# When an SiO–CO bubble can grow under an oxide on silicon carbide

## Problem 1: The pressure in a sealed bubble

**Lecturer:** A bubble in the oxide touches both SiC and SiO₂. It starts empty, loses no gas, and is filled by

$$\mathrm{SiC(s) + 2\,SiO_2(s) \rightleftharpoons 3\,SiO(g) + CO(g)}.$$

Treat the gases as ideal and both condensed phases as pure, with activity one. No other species forms. Find the total equilibrium pressure $P$ from the equilibrium constant $K$.

**Student:** I have one equation for two pressures. With $x=p_{\mathrm{SiO}}/p^\circ$ and $y=p_{\mathrm{CO}}/p^\circ$, where $p^\circ$ is the standard pressure, it reads

$$K=x^3y.$$

That cannot fix a sum.

**Lecturer:** The seal supplies the second equation. After an extent of reaction $\xi$ the bubble holds $3\xi$ moles of SiO and $\xi$ moles of CO. They share one volume and one temperature, so $x=3y$. Then

$$K=(3y)^3y=27y^4,\qquad y=\left(\frac{K}{27}\right)^{1/4},$$

and the sum $x+y=4y$ gives

$$\boxed{P=4p^\circ\left(\frac{K}{27}\right)^{1/4}}$$

**Student:** But if the bubble swells, the gas thins out and the pressure drops.

**Lecturer:** It would at fixed $\xi$. The ideal gas law gives $y=\xi RT/(p^\circ V)$, and equilibrium fixes $y$. Hence $\xi$ rises in proportion to $V$. While both solids remain and the reaction keeps up with the swelling, $P$ does not depend on the volume.

## Problem 2: What the minimum means

**Lecturer:** Now drop the condition $x=3y$ and keep $x^3y=K$. Find the smallest possible total pressure, and decide what happens if some CO was trapped in the bubble at the start.

**Student:** I eliminate $x=(K/y)^{1/3}$ and minimise

$$s(y)=\frac{P}{p^\circ}=y+K^{1/3}y^{-1/3}.$$

The derivative is

$$s'(y)=1-\tfrac13K^{1/3}y^{-4/3},$$

which vanishes at $y_0=(K/27)^{1/4}$. That is the pressure from Problem 1. So the bubble picks its composition by minimising its pressure?

**Lecturer:** No. Stoichiometry picked the composition in Problem 1, and no minimisation entered. The two answers agree because the condition $s'=0$ is the same as $x=3y$: insert $K^{1/3}=xy^{1/3}$ and it becomes $1-x/(3y)=0$.

**Student:** It could still be a maximum.

**Lecturer:** The second derivative settles that:

$$s''(y)=\tfrac49K^{1/3}y^{-7/3}>0\quad\text{for all } y>0.$$

The stationary point is therefore the global minimum. To see the cost of another composition, set $q=y/y_0$. Since $K^{1/3}=3y_0^{4/3}$,

$$\frac{P}{P_{\min}}=\frac{q+3q^{-1/3}}{4}.$$

For $q=8$ the ratio is $19/8$. For $q=1/8$ it is $49/32$. An excess of either gas raises the total.

**Student:** Then trapped CO keeps the pressure high for good.

**Lecturer:** Follow the amounts. With $n_0$ moles of CO trapped at the start, the bubble holds $n_0+\xi$ moles of CO and $3\xi$ of SiO, so

$$y-\frac{x}{3}=\frac{n_0RT}{p^\circ V}.$$

As $V$ grows at fixed temperature, the right side tends to zero and $q$ falls towards one. Because $s'(y)>0$ for $y>y_0$, the pressure falls towards $P_{\min}$. The initially empty bubble sits at that minimum from the moment it reaches equilibrium.

## Problem 3: The growth condition

**Lecturer:** Let the bubble be a sphere of radius $r$ in an oxide that can flow. The oxide passes on the ambient pressure $P_{\mathrm a}$, and the gas–oxide surface has a constant tension $\gamma$. The contact with the carbide is taken as too small to alter the sphere. The volume of the consumed solids and the effect of pressure on their activities are left out. When can the bubble grow?

**Student:** When $P>P_{\mathrm a}$. The gas then pushes harder than the surroundings.

**Lecturer:** Count the work for a small step $dr$. The gas delivers $P\,dV$ with $dV=4\pi r^2\,dr$. The surroundings take $P_{\mathrm a}\,dV$. The new surface takes $\gamma\,dA$ with $dA=8\pi r\,dr$. What remains to drive the flow is

$$dW=4\pi r^2\left(P-P_{\mathrm a}-\frac{2\gamma}{r}\right)dr.$$

Viscous flow dissipates work, so $dW$ must be positive. For $dr>0$ this requires

$$\boxed{P>P_{\mathrm a}+\frac{2\gamma}{r}}$$

**Student:** So your condition is mine plus a correction for small bubbles.

**Lecturer:** It also sets a critical size. For $P>P_{\mathrm a}$ the bracket vanishes at

$$r^*=\frac{2\gamma}{P-P_{\mathrm a}}.$$

Above $r^*$ the bracket is positive and the bubble grows. Below $r^*$ it is negative, so $dW>0$ requires $dr<0$: the bubble shrinks, and at fixed $P$ its gas turns back into SiC and SiO₂.

**Student:** Then a bubble at $r^*$ is balanced, but a nudge decides its fate.

**Lecturer:** Yes. Either displacement leads further away from $r^*$, so the balance is unstable.

## Problem 4: The onset temperature

**Lecturer:** Take the standard reaction enthalpy $\Delta H^\circ>0$ and entropy $\Delta S^\circ$ as independent of temperature, both per mole of reaction as written. Find the temperature above which a bubble of radius $r$ grows.

**Student:** From $\Delta G^\circ=-RT\ln K$ I get

$$\ln K=\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT}.$$

At onset the pressure equals $P_{\mathrm{req}}=P_{\mathrm a}+2\gamma/r$. Inverting the bubble formula gives

$$K_{\mathrm{on}}=27\left(\frac{P_{\mathrm{req}}}{4p^\circ}\right)^4.$$

Equating the two expressions for $\ln K$ yields

$$\boxed{T_{\mathrm{on}}=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln K_{\mathrm{on}}}}$$

provided the denominator is positive. But how do I know that growth lies on the hot side?

**Lecturer:** Differentiate the bubble pressure:

$$\frac{d\ln P}{dT}=\frac14\frac{d\ln K}{dT}=\frac{\Delta H^\circ}{4RT^2}>0.$$

The pressure rises with temperature while $P_{\mathrm{req}}$ stays fixed at fixed $r$, $\gamma$ and $P_{\mathrm a}$. The condition therefore holds for $T>T_{\mathrm{on}}$. The factor $1/4$ enters because one mole of reaction makes four moles of gas.

**Student:** And a smaller bubble?

**Lecturer:** A smaller $r$ raises $P_{\mathrm{req}}$ and hence $K_{\mathrm{on}}$. The denominator shrinks, so the onset temperature rises.

## Problem 5: Annealing at 0.1 atm under an existing oxide

**Lecturer:** A model SiC wafer carries an oxide 2 µm thick. It is annealed at 1900 K in argon at 0.1 atm. Assume $\Delta H^\circ=$ 1400 kJ/mol, $\Delta S^\circ=$ 680 J/(mol K) and $\gamma=$ 0.3 N/m. The standard pressure is 100 kPa. Can an initially empty, sealed spherical bubble grow inside this oxide?

**Student:** First the units. The ambient pressure is 10.1 kPa, so $P_{\mathrm a}/p^\circ=$ 0.101. The equilibrium constant is $K=$ 0.00107, and the bubble formula gives $P=$ 31.8 kPa. That exceeds the ambient pressure. The oxide blisters.

**Lecturer:** You have used your condition from Problem 3, without the surface. What is the critical radius?

**Student:** $r^*=2\gamma/(P-P_{\mathrm a})=$ 27.7 µm. The largest sphere that fits in the layer has radius $d/2=$ 1 µm, where $d$ is the oxide thickness. It is below the critical size.

**Lecturer:** So what pressure would that largest sphere need?

**Student:** The surface term is $2\gamma/r=$ 600 kPa. With the ambient pressure added, $P_{\mathrm{req}}=$ 610 kPa. The reaction supplies less than that. Every smaller sphere needs still more.

**Lecturer:** Now compare the onset temperatures for the two conditions.

| Case in the model | Required pressure (kPa) | Onset temperature (K) |
|---|---:|---:|
| No surface term, $r\to\infty$ | 10.1 | 1810 |
| Largest sphere in the oxide, $r=d/2$ | 610 | 2190 |

The anneal lies between the two. The gas pressure exceeds the ambient pressure, yet no sphere that fits in the oxide can grow.

The equilibrium pressure $P$ in the sealed bubble is plotted against temperature for $\Delta H^\circ=$ 1400 kJ/mol and $\Delta S^\circ=$ 680 J/(mol K), with horizontal lines at the two required pressures for $P_{\mathrm a}=$ 0.1 atm, $\gamma=$ 0.3 N/m and $d=$ 2 µm. The curve crosses the lower line at 1810 K and the upper one only at 2190 K. At the anneal temperature it runs between them.

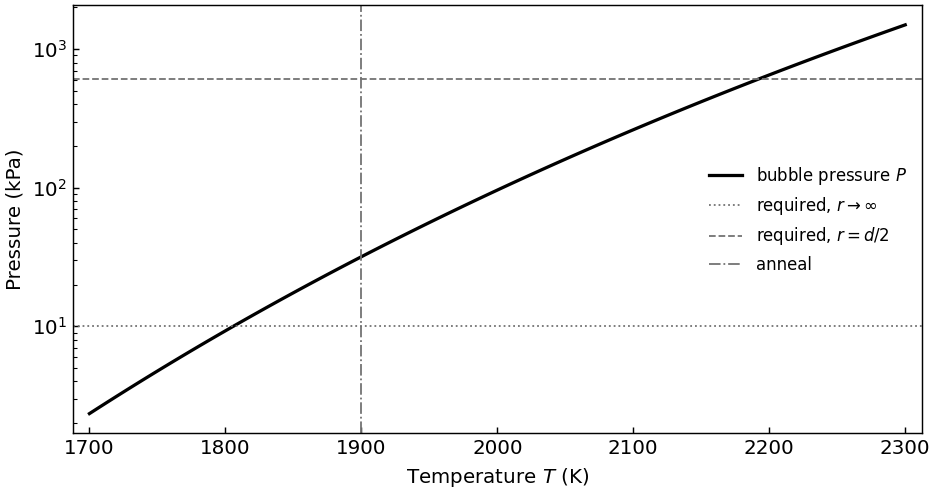

**Student:** Then the low ambient pressure must be dangerous. If I pump the argon away, the bubble should win.

**Lecturer:** Set $P_{\mathrm a}=0$ in the growth condition. The critical radius becomes $2\gamma/P=$ 18.9 µm, still larger than $d/2$. At this temperature the surface term alone holds the bubble back.

**Student:** So what would let a sphere grow at the stated temperature and ambient pressure?

**Lecturer:** It must have $r>r^*$ and still fit inside the layer. That requires an oxide thicker than $2r^*=$ 55.5 µm in this model. For the stated thickness, the answer is no: a sealed spherical SiO–CO bubble does not grow at 1900 K, and the largest one that fits starts to grow above 2190 K.